SLOPE OF THE DRAM RETENTION TAIL AND THE ERROR OF ITS EXTRAPOLATION

Lecturer: Write a DRAM array, stop refreshing it, and note the retention time t_i of each cell that fails before a test window t0 closes. We start from four premises.
(1) Each cell keeps one retention time at the fixed temperature and data pattern of the test, so no cell shows variable retention time.
(2) Each failure below t0 is found and timed without error.
(3) Failure counts in separate time intervals are independent Poisson numbers.
(4) The count K(t) of failures below t has the mean M(t) = M0 (t/t0)^a, with a > 0.
The symbol ln is the natural logarithm, k = K(t0) is the observed number of failures, and a hat marks an estimate.

Student: Why does the power law sit on the mean M(t), and not on the count K(t) that I measure?

Lecturer: K(t) is a whole number that jumps by 1 at each t_i, while a power of t is smooth. So the law belongs to M(t), and K(t) is one random reading of it. In the same way M0 is the mean count below t0, and k is its reading.

PROBLEM 1. THE SLOPE FROM THE FAILURE TIMES

Given k ≥ 1 failure times t_1, ..., t_k below t0, find the values of M0 and a that maximise the likelihood.

Solution

Lecturer: The mean number of failures per unit time is

m(t) = dM/dt = a M0 t^(a−1) / t0^a.

The probability of one failure in each short interval dt_i and none elsewhere in the window is exp(−M0) times the product of all m(t_i) dt_i, because the integral of m from 0 to t0 is M0. Define

S = Σ ln(t0/t_i).

The logarithm of the likelihood is then

ln ℒ = −M0 + k ln M0 + k ln a − a S − Σ ln t_i,

with the times in the last sum measured in one fixed unit. That sum contains neither parameter. Setting the two derivatives to zero gives

−1 + k/M0 = 0 and k/a − S = 0.

The second derivatives are −k/M0² and −k/a², and the mixed one is zero. The stationary point is therefore the maximum:

M̂0 = k, â = k/S = k / Σ ln(t0/t_i).

Student: I could plot ln K against ln t and put an ordinary least-squares line through the points. What is wrong with that slope?

Lecturer: Ordinary least squares treats the errors of the points as independent, and here they are not. For s < t, the count K(t) is K(s) plus the failures between s and t, and these two parts are independent. The covariance of K(s) and K(t) is therefore the variance of K(s), which is M(s) > 0. An early failure enters every later point of your plot again. In S each cell enters once.

Student: Show me on numbers I can check by hand.

Lecturer: Take five made-up readings, 1.1, 1.9, 2.6, 3.2 and 3.7 s, in a window of 4 s. The logarithms add up to S = 2.77, so â = 5/S = 1.81.

PROBLEM 2. THE SCATTER OF THE SLOPE

For a fixed number k ≥ 3 of failures, find the mean and the variance of â.

Solution

Lecturer: Once k is fixed, premise (3) makes the failure times independent draws, each with the probability M(t)/M0 = (t/t0)^a of lying below t. Put y_i = ln(t0/t_i). The event y_i > Y is the event t_i < t0 exp(−Y), so

P(y_i > Y) = exp(−aY).

Each a y_i is thus exponentially distributed with mean 1, and G = aS is a sum of k such numbers.

Student: A sum of k numbers with mean 1 has the mean k. Then â = ak/G has the mean a, and we are finished?

Lecturer: The mean of 1/G differs from 1 over the mean of G, so we need the density of G. For one term it is exp(−G). Suppose that for n terms it is G^(n−1) exp(−G)/(n−1)!. Adding one more term gives

∫₀^G u^(n−1) exp(−u)/(n−1)! · exp(−(G−u)) du = G^n exp(−G)/n!,

which is the same form with n+1 in place of n. By induction the density for k terms is

p(G) = G^(k−1) exp(−G)/(k−1)!.

The moments follow from ∫₀^∞ G^(j−1) exp(−G) dG = (j−1)!:

mean of 1/G = (k−2)!/(k−1)! = 1/(k−1),
mean of 1/G² = (k−3)!/(k−1)! = 1/[(k−1)(k−2)].

The variance of 1/G is the second line minus the square of the first:

[(k−1) − (k−2)] / [(k−1)²(k−2)] = 1/[(k−1)²(k−2)].

Multiplying by ak and by its square gives

mean of â = a k/(k−1),
variance of â = a² k² / [(k−1)²(k−2)].

For large k the relative standard deviation of â tends to 1/√k, and the relative bias is 1/(k−1), which falls faster.

Student: So what was the slope from my five cells worth?

Lecturer: For k = 5 the mean of â is 5/4 of the true slope, and its standard deviation is 5/(4√3) = 0.722 times the true slope. For k = 2000 the same formula gives a relative standard deviation of 2.24 percent.

PROBLEM 3. THE ERROR OF THE EXTRAPOLATED MEAN

The mean count below a time t < t0 is estimated by M̂(t) = k (t/t0)^â. Find its relative standard error r to leading order in 1/M0, for errors small enough to be linearised.

Solution

Lecturer: Let L = ln(t0/t), which is positive, and x = aL. Then

ln M̂(t) = ln k − â L and ln M(t) = ln M0 − a L.

Write the relative errors of the two inputs as ε = (k − M0)/M0 and η = (â − a)/a. Subtraction gives

ln(M̂/M) = ln(1 + ε) − x η.

To first order the left side is the relative error of M̂ and ln(1 + ε) is ε, so

(M̂ − M)/M ≈ ε − x η.

The variance of a Poisson number equals its mean, so ε has the variance M0/M0² = 1/M0. From Problem 2, η has the variance 1/M0 to leading order.

Student: You are about to add the two variances. But k stands in the numerator of â = k/S. A high count must push the slope up, so how can ε and η be uncorrelated?

Lecturer: More failures also put more terms into S. Problem 2 shows what remains: at fixed k the mean of η is 1/(k−1). Near k = M0 this changes with ε as −ε/M0 to leading order, so the covariance of ε and η is −1/M0². Its contribution to the variance of ε − xη is −2x · (−1/M0²) = 2x/M0². Compare that with (1 + x²)/M0. Because (1 − x)² ≥ 0 means 2x ≤ 1 + x², the ratio of the two is at most 1/M0. The covariance is of higher order and drops out, which leaves

r² = (1 + x²)/M0.

M0 is unknown, so its estimate k takes its place, and a is replaced by its estimate as well:

r = √{ [1 + (a ln(t0/t))²] / k }.

Student: The exponent multiplies a logarithm with a minus sign. Does the slope error then lower the result?

Lecturer: A slope that is too high lowers M̂(t), and one that is too low raises it. The variance contains the square, so both directions count alike. At t = t0 the logarithm vanishes and r = 1/√k, the plain counting error. Away from t0 the slope term adds to it.

PROBLEM 4. WHY NOT COUNT THE WEAKEST CELLS DIRECTLY?

The data also contain K(t), the number of cells that failed before t. Compare its relative error as an estimate of M(t) with r, and find how r changes when the window t0 is lengthened.

Solution

Student: This is my real objection. Every failure below t0 was timed, so I know how many cells failed below t. Why extrapolate at all?

Lecturer: For this array and this test you do know the count. The unknown is the mean M(t), which governs every other array drawn from the same process. K(t) estimates that mean with the variance M(t), so its squared relative error is 1/M(t). Since M0 = M(t) exp(x), the squared error of the fit is

r² = (1 + x²) exp(−x) / M(t).

The ratio of the two squared errors is therefore

q(x) = (1 + x²) exp(−x), with q(0) = 1.

Its derivative is

dq/dx = (2x − 1 − x²) exp(−x) = −(x − 1)² exp(−x).

This is negative for every x > 0 except x = 1, where it is zero. So q falls steadily from 1, and the fit has the smaller leading-order error for every t < t0.

Towards short times the error of the direct count climbs far above that of the fit, while at t = t0 the two meet. The curves show the relative standard errors 1/√M(t) and r against t on logarithmic axes, with M0 = 2000, a = 3 and t0 = 4 s held fixed.

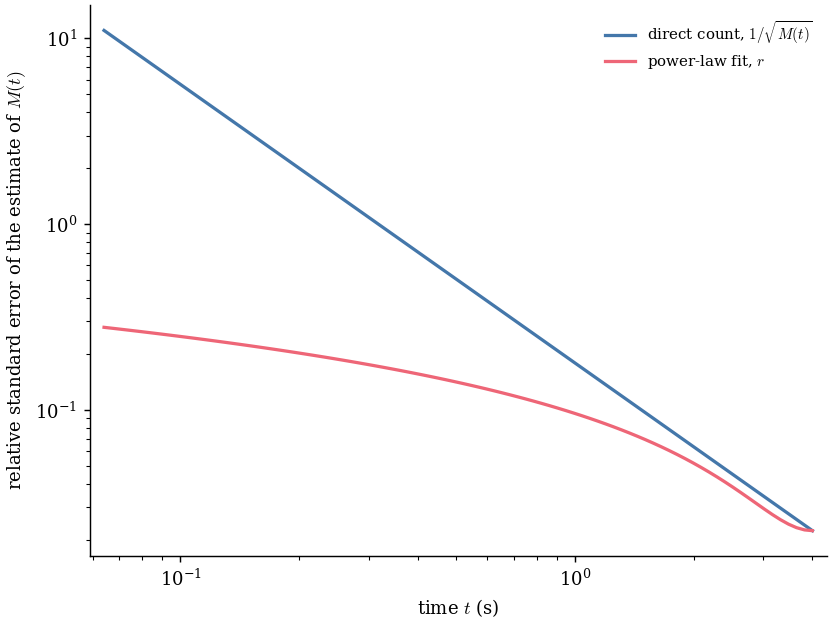

Student: A longer window makes the extrapolation longer. Surely at some point that costs more than it gains?

Lecturer: Hold t, a and M(t) fixed and lengthen t0. Then x grows and r² = q(x)/M(t) falls, by the derivative we have just found. The new failures shrink the error faster than the longer lever arm raises it. The premise behind this is that one power law holds over the whole window. 

PROBLEM 5. THE MEAN AND THE NEXT ARRAY

A second array of the same size follows the same M(t) and is independent of the first. Let N be its number of failures below t. Find the mean-square error of M̂(t) as a forecast of N, and the probability that the second array has at least one failure below t.

Solution

Student: Isn't r already the error of the forecast count?

Lecturer: It is the error of the forecast mean. Split the difference:

N − M̂ = (N − M) − (M̂ − M).

The two brackets are independent and the first has mean zero, so the mean of their product vanishes. The first bracket has the mean square M, because N is a Poisson number. The second has the mean square M² r² in the linear approximation of Problem 3. Division by M² gives

(relative forecast error)² = 1/M(t) + r².

More failures in the first array reduce r, but they leave 1/M(t) in place, since that term is the chance content of the second array itself. The Poisson probability of no failure is exp(−M), so

P(N ≥ 1) = 1 − exp(−M(t)).

PROBLEM 6. FROM 4 SECONDS TO 64 MILLISECONDS

A test finds 2000 failures below t0 = 4 s, with the slope a = 3. Estimate the mean number of failures below t = 64 ms and its relative error. Check the linearisation, and examine what the result owes to the power law.

Solution

Lecturer: The time ratio is t0/t = 62.5, so L = ln(t0/t) = 4.14 and x = aL = 12.4. The estimated mean is

M̂ = k (t/t0)^a = 0.00819 cells per array.

Its relative standard error is

r = √[(1 + x²)/k] = 0.278, or 27.8 percent.

Student: With 2000 cells the counting error is 1/√k, which is 2.24 percent. Where does the rest come from?

Lecturer: From the slope. Its share of r² is x²/(1 + x²) = 99.4 percent. The relative error of the slope is about 1/√k too, but the extrapolation multiplies it by x.

Student: And a mean below one cell? No array holds a fraction of a failure.

Lecturer: It is a mean over arrays. Among 1000 arrays of this kind the expected number of such cells is 8.19. For a single array, Problem 5 gives P(N ≥ 1) = 0.816 percent. The relative forecast error for the count of one array is √(1/M + r²) = 11.1, against 0.278 for the mean.

Student: You linearised. Is 0.278 small enough for that?

Lecturer: We can test it in two steps, taking M0 = 2000 and a = 3 as the true values of a model array.

First, the logarithm. Given k = n failures, Problem 2 says that ln(M̂/M) has

mean: ln(n/M0) − x/(n−1),
variance: x² n²/[(n−1)²(n−2)].

Add the variance to the square of the mean, and average over n with the Poisson weights exp(−M0) M0^n/n!. I let n run from 1700 to 2300, where the weights add up to 1 within one part in a million. The root-mean-square of ln(M̂/M) comes out as 0.2787, and the formula for r gives 0.2783. The two agree within three parts in a thousand, so as an error of the logarithm r stands.

Second, the step from the logarithm to the relative error. Hold k at M0, so that the slope alone varies. Then M̂/M = exp[x(1 − k/G)], with the density p(G) of Problem 2. The linear rule gives x/√k = 0.2774. Numerical integration of (M̂/M − 1)² p(G) over all G within 8√k of k gives a root-mean-square relative error of 0.2905. The linear rule is low by 4.5 percent of the integrated value.

Student: Then how should I quote the result?

Lecturer: As a factor. One standard error of the logarithm takes M̂ from M̂ exp(−r) = 0.00620 to M̂ exp(r) = 0.0108 cells per array.

Student: Suppose I save test time and stop at 2 s. The extrapolation is shorter then.

Lecturer: The expected number of failures drops to 250, and x drops to 10.3. The formula now gives r = 0.656, which is larger than 0.278, as Problem 4 requires.

Student: One last objection. All of this trusts the power law down to 64 ms. What if the slope changes on the way?

Lecturer: Then r does not cover the error. Let the mean follow the slope a above a break time t_b and a smaller slope b below it, joined at t_b. For t < t_b,

M(t) = M0 (t_b/t0)^a (t/t_b)^b.

Divided by the unbroken law M0 (t/t0)^a, this is the factor (t_b/t)^(a−b). Take an assumed break at t_b = 0.5 s and an assumed lower slope b = 2. The true mean at 64 ms is then 7.81 times the unbroken law, whereas one standard error is a factor of exp(r) = 1.32.

Student: Wouldn't the 2000 failures reveal such a break?

Lecturer: Count those that could. The mean number of failures below t_b is M0 (t_b/t0)^a = 3.91, with M0 set to 2000. Suppose 4 cells fail there, and estimate the local slope from them with t_b as the window. By Problem 2 its relative standard deviation is 4/(3√2) = 0.943. The step from a = 3 to b = 2 is a relative change of 0.333, which is smaller than that scatter. So the estimate of 0.00819 cells per array, with its relative error of 27.8 percent, rests on 2000 failures for its precision and on premise (4) for its validity below t_b.